The grey areas in (c) don't mark ranges of cover stiffness where a formula is safe. You took the stretch around $kt/C_{33}=1$, where one grey strip lies above the other, to mean that both limiting formulas hold there to 5 %. A strip only marks stresses within 5 % of its dashed line, and the formula is that good only while the black curve runs inside the strip. Panels (a) and (b) show why the curve is elsewhere in the middle.

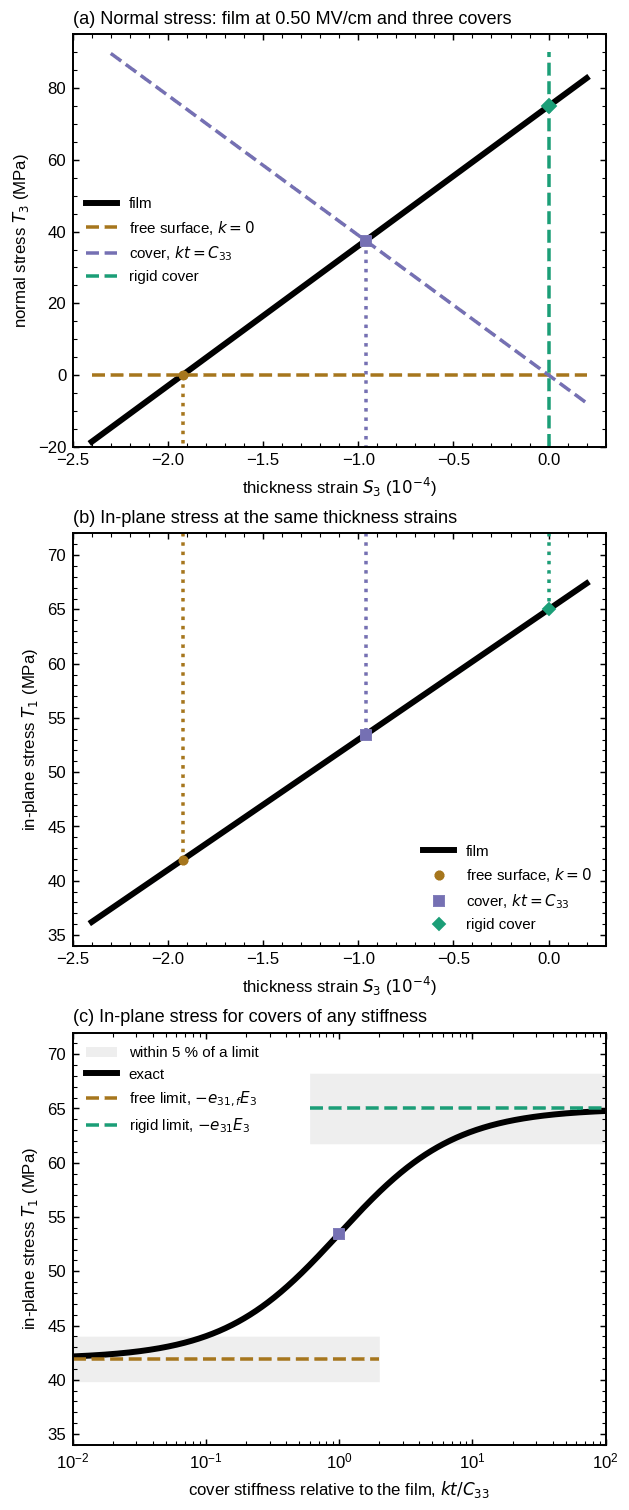

The setting is a linear model of a piezoelectric film on a thick wafer that holds its in-plane strains at zero. The field $E_3$ points along the polarization and stays fixed throughout. The cover is a spring held from behind: $k$ is its force per area per displacement of the film surface, $t$ the film thickness, and $C_{33}$ the film's stiffness along its normal.

**Panel (a): the cover selects a thickness strain**

The black line is not a history of the film as the field rises. It gives the normal stress $T_3$ needed to hold the film at each thickness strain $S_3$, with the field already on. Left alone, the film thins until it reaches the ochre dot, where no normal stress is needed.

A cover supplies $T_3=-kt\,S_3$, a straight line through the origin. Picture that line pivoting about the origin: horizontal for no cover, vertical for a rigid one. Where it cuts the black line, film and cover balance. The purple line is as steep as the black one, with the opposite sign, so they meet at half the free strain. In general,

$$S_3=\frac{S_{\text{free}}}{1+r},\qquad r=\frac{kt}{C_{33}}.$$

Note the sign of $T_3$ at the purple square and the green diamond. Positive means tension: this film wants to thin, so the cover has to *pull* on it. A stiff plate that merely rests on the film, without adhesion or preload, can't do that. The film would draw away from it and end up at the ochre dot, however rigid the plate.

**Panel (b): the thickness strain sets the in-plane stress**

Follow the dotted lines down from (a). Each carries a strain over to the second black line, which gives the in-plane stress $T_1$.

The free film is still under in-plane tension, because a free top surface releases only the normal stress and the wafer still holds the film sideways. Thinning relieves part of this tension: a film squeezed thinner tends to spread, and the wafer doesn't let it.

The slopes show how much is relieved. From the ochre dot to the green diamond, $T_3$ rises by 75 MPa in (a), while $T_1$ rises by about 23 MPa in (b). Both rises belong to the same strain interval, so their ratio is a ratio of stiffnesses:

$$\frac{23}{75}\approx 0.31\approx\frac{C_{13}}{C_{33}},$$

where $C_{13}$ couples thickness strain to in-plane stress. Just under a third of the normal stress that the cover exerts reappears in the plane.

**Panel (c): the same construction for every cover**

Putting the two steps together gives the black curve:

$$T_1\approx 65-\frac{23}{1+r}\ \text{MPa}.$$

The upper dashed line is the rigid limit, with the bare piezoelectric coefficient $e_{31}$. The lower one is the free limit, with the effective film coefficient $e_{31,f}$, which already includes the relief by thinning.

Now read the height of the purple square and compare it with the two dashed lines. It lies midway between them, in the white gap between the strips. Either limiting formula misses it by a little over a fifth, one too low and the other too high.

To find where the limits do work, follow the curve to the points where it crosses the edges of the strips. On the right, 5 % of 65 MPa is 3.25 MPa, so the rigid formula is good once

$$\frac{23}{1+r}<3.25,\quad\text{or}\quad r\gtrsim 6.$$

Find the other crossing by eye, where the curve leaves the lower strip. Between the two crossings lie nearly two decades of stiffness in which you need the full expression. They aren't placed symmetrically about $r=1$, although the curve itself is symmetric about the square on this logarithmic axis. The reason is the tolerance: 5 % of the larger stress is a wider margin in MPa, so the rigid formula becomes acceptable sooner.

**Before you apply this to a device**

- **A deposited layer is not automatically a cover in this sense.** A uniform top electrode with a free outer surface has $k=0$ however thick it is, as long as nothing varies along the film. It puts you on the lower dashed line. What counts is something that holds the layer from behind, or a finite capacitor width that lets the surrounding layer resist.
- **The direction of the curve depends on the material.** The constants here are round numbers in the rough regime of ferroelectric hafnia, where even the signs of the piezoelectric coefficients vary from film to film. Reverse only $e_{33}$, the coefficient that drives the thickness change, and the film thickens instead. The free stress becomes about $65+23=88$ MPa, and a stiffer cover then *lowers* the in-plane tension towards the same rigid limit.